Oxide nuclei on a temperature ramp: how fast may the critical radius grow?

An oxide nucleus in silicon grows when its radius r exceeds the critical radius r_c and shrinks when it is smaller. If heating makes r_c increase, the nucleus has to grow in proportion to keep its ratio r/r_c. This page derives that, for diffusion-limited growth with a linearised Gibbs–Thomson effect, a constant ratio is possible only if d(r_c²)/dt ≤ (8/27)A, where A is the growth coefficient defined in section 2. At the limit, r = 3r_c/2. The bound is then converted into a heating rate and applied to a model wafer.

1. Notation and premises

Concentrations are numbers of oxygen atoms per unit volume. C_O is the interstitial oxygen concentration far from a nucleus, C_i is its value at the surface of the nucleus, and C_O* is the solubility, the concentration in equilibrium with a flat oxide interface. C_p is the oxygen concentration inside the oxide. D is the oxygen diffusivity, T the absolute temperature and k Boltzmann's constant. The supersaturation is measured by L = ln(C_O/C_O*).

P1. Each nucleus is an isolated sphere whose radius changes continuously and deterministically. The nuclei are present at the start, and no new ones form.

P2. The dissolved oxygen is an ideal dilute solution at uniform temperature. It is supersaturated, so L > 0, and C_O is constant in time.

P3. Growth is diffusion-limited. The interface is in local equilibrium, and the diffusion field is the stationary one for the current radius and temperature. We take C_i ≪ C_p and omit from the oxygen balance the dissolved oxygen in the volume that the oxide takes over.

P4. The interface energy σ per unit area is isotropic, and σ and C_p are constant. The free energy contains no term for strain, vacancies or self-interstitials.

P5. C_i is linear in the curvature 1/r, in the form given in section 2. Section 6 removes this premise.

P6. The critical radius increases: B = d(r_c²)/dt is positive.

2. The growth law

Let ρ be the distance from the centre of the nucleus. By P3 the concentration obeys d/dρ(ρ² dC/dρ) = 0, with C = C_i at ρ = r and C → C_O far away. The solution is

C(ρ) = C_O − (C_O − C_i) r/ρ.

Its gradient at the interface is (C_O − C_i)/r, so by Fick's law the nucleus receives 4πDr(C_O − C_i) atoms per unit time. It contains (4π/3)r³C_p atoms, a number that changes at the rate 4πr²C_p dr/dt. Equating the two rates gives

r dr/dt = D(C_O − C_i)/C_p.   (1)

Adding one oxygen atom increases the volume by 1/C_p and hence the surface area by 2/(C_p r). The chemical potential of oxygen in the nucleus therefore exceeds its flat-interface value by 2σ/(C_p r). By local equilibrium and P2, this excess equals kT ln(C_i/C_O*). The critical radius is the radius at which C_i = C_O, so that growth stops:

r_c = 2σ/(C_p kT L).   (2)

Eliminating σ with (2) puts the Gibbs–Thomson relation in the form

C_i = C_O* exp(L r_c/r).   (3)

For P5 we replace (3) by the straight line in 1/r that agrees with it at a flat interface and at the critical radius:

C_i = C_O* + (C_O − C_O*) r_c/r.   (4)

This choice preserves both the solubility and the critical radius. To first order in L at fixed r/r_c, both (3) and (4) reduce to C_O*(1 + L r_c/r).

Equation (4) gives C_O − C_i = (C_O − C_O*)(1 − r_c/r). Inserting this in (1) yields the growth law

dr/dt = (A/r)(1 − r_c/r), with A = D(C_O − C_O*)/C_p.   (5)

The coefficient A is positive by P2. Like B, it has the dimension of area per time.

3. The equation for the ratio

Define u = r/r_c. The quotient rule gives

du/dt = (1/r_c) dr/dt − (u/r_c) dr_c/dt.

From (5), dr/dt = A(u − 1)/(u² r_c). From the definition of B, dr_c/dt = B/(2r_c). Therefore

du/dt = (u/(2r_c²)) [2(u − 1)A/u³ − B].   (6)

Neither A nor B has been differentiated, so (6) holds at each instant even if they vary in time. The factor before the bracket is positive. The ratio thus stays constant if and only if

B = 2(u − 1)A/u³.   (7)

4. The maximum rate

Since B > 0, equation (7) requires u > 1. Its right side vanishes at u = 1, where there is no driving force. It also tends to zero for large u, where the relative growth rate (dr/dt)/r falls as A/r². Its derivative with respect to u is 2(3 − 2u)A/u⁴, which is positive below u = 3/2 and negative above. The maximum therefore lies at u = 3/2 and has the value (8/27)A.

A constant ratio consequently requires

d(r_c²)/dt ≤ (8/27)A, with r = 3r_c/2 at the limit.   (8)

For constant A the limiting motion can be written out. If r_c0 is the critical radius at t = 0, then r_c² = r_c0² + (8/27)At and r² = (9/4)r_c0² + (2/3)At. The second expression gives r dr/dt = A/3, which is what (5) demands at r_c/r = 2/3.

5. What happens below, at and above the limit

Define the load λ and the function F by

λ = (27/8)B/A,   F(u) = 27(u − 1)/(4u³).

The bound (8) now reads λ ≤ 1, and F has its maximum F(3/2) = 1. Dividing (6) by u and by d(ln r_c)/dt = B/(2r_c²) gives

d(ln u)/d(ln r_c) = F(u)/λ − 1.   (9)

The ratio rises where F > λ and falls where F < λ. For u ≤ 1 we have F ≤ 0, so a nucleus that has become subcritical stays subcritical and shrinks as long as r_c increases.

In the rest of this section A and B are locally constant, meaning that they are held fixed over the interval considered. Then λ is constant, and there are three cases.

Case λ < 1. The equation F(u) = λ has two positive roots, u₋ between 1 and 3/2 and u₊ above 3/2. It is the cubic 4λu³ − 27u + 27 = 0, which the substitution u = (3/√λ) cos θ turns into cos 3θ = −√λ. Hence

u₊ = (3/√λ) cos[(π − arccos √λ)/3],
u₋ = (3/√λ) cos[(π + arccos √λ)/3].

Between the roots F > λ, and outside them F < λ. Every nucleus that starts above u₋ therefore moves towards the stable ratio u₊. Every nucleus that starts below u₋ falls further behind, even if it is supercritical at first.

Case λ = 1. The roots merge at 3/2. The factorisation

1 − F(u) = (2u − 3)²(u + 3)/(4u³)

shows that u decreases at every other positive value. Nuclei above 3/2 approach that ratio from above, and nuclei below it move away towards smaller ratios.

Case λ > 1. Since F ≤ 1, the right side of (9) is at most −(1 − 1/λ), which is negative. Integration from an initial ratio u₀ gives

u ≤ u₀ (r_c0/r_c)^(1 − 1/λ).

If this load persists, a nucleus with u₀ > 1 reaches u = 1 at the latest when r_c has grown by the factor u₀^(λ/(λ − 1)).

6. The effect of the linearisation

To remove P5, use (3) in place of (4) and put w = 1 − 1/u. Supercritical nuclei have 0 < w < 1. Since C_O = C_O* exp(L), equation (3) becomes C_i = C_O exp(−Lw), and (1) becomes

r dr/dt = A G(w), with G(w) = [1 − exp(−Lw)]/[1 − exp(−L)].   (10)

The linear law (5) is the same equation with w in place of G. The function G is increasing and concave, with G(0) = 0 and G(1) = 1, so w ≤ G ≤ 1. A supercritical nucleus thus grows at least as fast under (10) as under (5).

At constant u we have r dr/dt = u²B/2, so the condition for a constant ratio is B = 2(1 − w)²G(w)A. Setting the derivative with respect to w to zero gives

2[exp(Lw) − 1] = L(1 − w).

On 0 ≤ w ≤ 1 the left side rises from zero and the right side falls to zero, so there is a single root w_m. The largest rate that can be followed is then

B = (8/27)ηA, with η = (27/4)(1 − w_m)² G(w_m).   (11)

The inequalities w ≤ G ≤ 1 imply 1 ≤ η ≤ 27/4. As L → 0, G tends to w and η tends to 1. The rate (8/27)A is therefore the limit of (11) at weak supersaturation and a lower bound on it at any supersaturation.

7. The limit as a heating rate

Take a constant heating rate β = dT/dt > 0 and Arrhenius laws with constant prefactors and positive energies:

D = D_pre exp(−E_D/kT),   C_O* = C_pre exp(−E_S/kT).

For C_pre > C_O, put L_s = ln(C_pre/C_O). Then L = E_S/(kT) − L_s, which vanishes at the saturation temperature T_s = E_S/(kL_s). It follows that kTL = E_S(1 − T/T_s), and (2) becomes

r_c = 2σT_s/[C_p E_S (T_s − T)].

Differentiating r_c² along the ramp gives B = 2βr_c²/(T_s − T), which satisfies P6 for T < T_s. The bound (8) is then equivalent to

β ≤ β_max = (4/27) A (T_s − T)/r_c², with λ = β/β_max.   (12)

To find where this holds, express λ through L, which decreases steadily as T rises. We have T_s − T = T_s L/(L + L_s), 1/(kT) = (L + L_s)/E_S and C_O − C_O* = C_O[1 − exp(−L)]. These give

ln λ = constant + 3 ln(1 + L_s/L) + (E_D/E_S)L − ln[1 − exp(−L)].

The second derivative with respect to L is 3/L² − 3/(L + L_s)² + exp(L)/[exp(L) − 1]², which is positive. So ln λ is convex in L, and it diverges both as L → 0 and as L → ∞. The temperatures at which (12) holds, if there are any, thus form one interval T₁ ≤ T ≤ T₂ below T_s.

8. Starting above the limit

Suppose this interval exists and the ramp starts at T₀ < T₁. The ratio of every nucleus falls until T₁ is reached. To find a starting radius that is sufficient to get through this stage, consider the margin M = r² − (9/4)r_c², now with A and B varying in time. While M ≥ 0 we have u ≥ 3/2, and (5) gives

dM/dt = 2(1 − 1/u)A − (9/4)B ≥ (2/3)(1 − λ)A.

The lower bound is negative before T₁ and non-negative from T₁ to T₂. Hence M stays positive up to T₂ if its initial value exceeds the integral of (9/4)B − (2/3)A over the time taken to reach T₁. The integral of B is the change in r_c², and dt = dT/β. The condition is therefore that the initial radius exceed r_s, where

r_s² = (9/4) r_c(T₁)² − (2/(3β)) ∫ A dT,   (13)

with the integral taken from T₀ to T₁. Because G ≥ w, the same starting radius is sufficient under the exponential law (10).

9. Numerical illustration

A low-oxygen wafer with C_O = 4 × 10¹⁷ cm⁻³ is ramped at 1 K/min from 650 °C. The following are assumed parameters of a model wafer, and the results belong to that model:

D_pre = 0.1 cm²/s and E_D = 2.5 eV
C_pre = 10²³ cm⁻³ and E_S = 1.5 eV
C_p = 4 × 10²² cm⁻³ and σ = 0.8 J/m²

The saturation temperature is 1127 °C. At the start of the ramp the formulas above give:

D = 2.25 × 10⁻¹⁵ cm²/s
C_O* = 6.47 × 10¹⁴ cm⁻³, so L = 6.43
r_c = 0.488 nm
A = 2.24 × 10⁻⁶ nm²/s

By (8), the fastest increase of r_c² that nuclei can follow is (8/27)A = 6.65 × 10⁻⁷ nm²/s, and the nucleus that follows it has r = 0.733 nm. The ramp imposes B = 1.67 × 10⁻⁵ nm²/s. The load is thus λ = 25.0, and (12) gives β_max = 0.0399 K/min.

With the exponential law, (11) gives η = 3.13 at the ratio u = 1.25, which raises the permitted heating rate to 0.125 K/min. The applied ramp exceeds both limits, so under either law no nucleus can hold its ratio at the starting temperature.

Temperature changes both limits strongly, as the plot of β_max and ηβ_max shows for C_O = 4 × 10¹⁷ cm⁻³ and the model parameters above. The permitted heating rate first rises as diffusion speeds up and then falls as r_c grows on the approach to saturation, so β_max exceeds the applied 1 K/min only between T₁ and T₂. The exponential law permits a faster ramp throughout, but the two curves draw together as the supersaturation weakens.

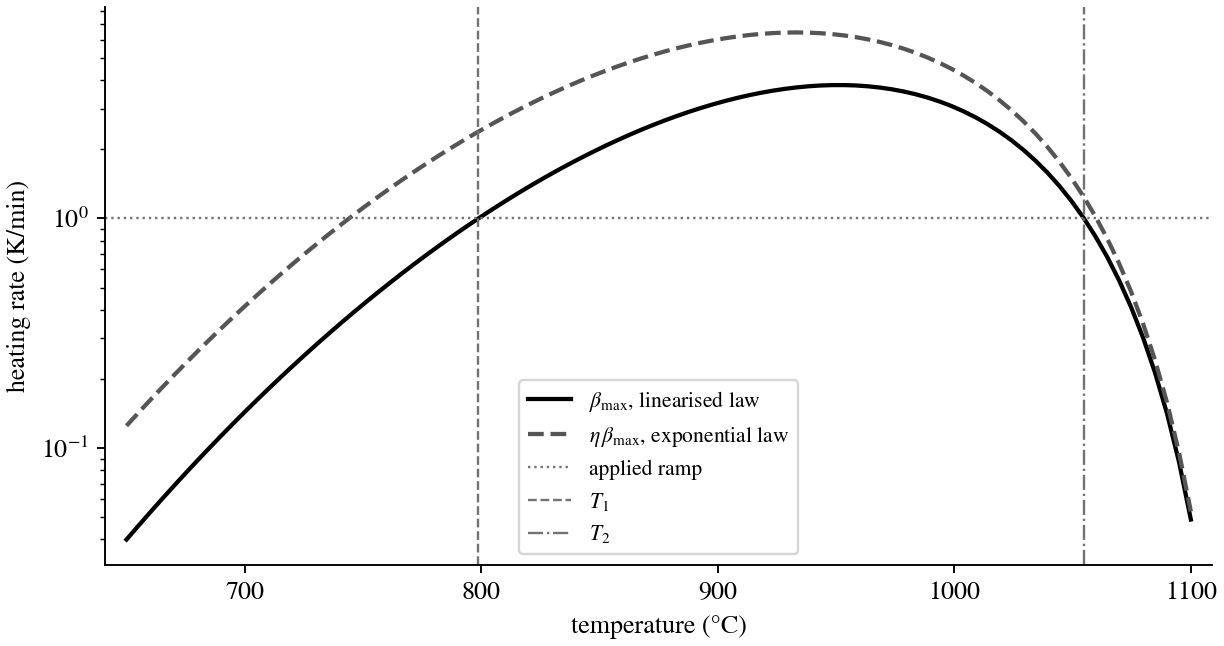

Solving λ = 1 along the ramp gives T₁ = 799 °C and T₂ = 1055 °C, and the bound (8) is met between these temperatures. At T₁ the critical radius is 0.710 nm, and (13) gives r_s = 0.937 nm, or 1.92 times the initial critical radius. Every nucleus of the model that starts larger than r_s stays above 3r_c/2 from 650 °C up to 1055 °C.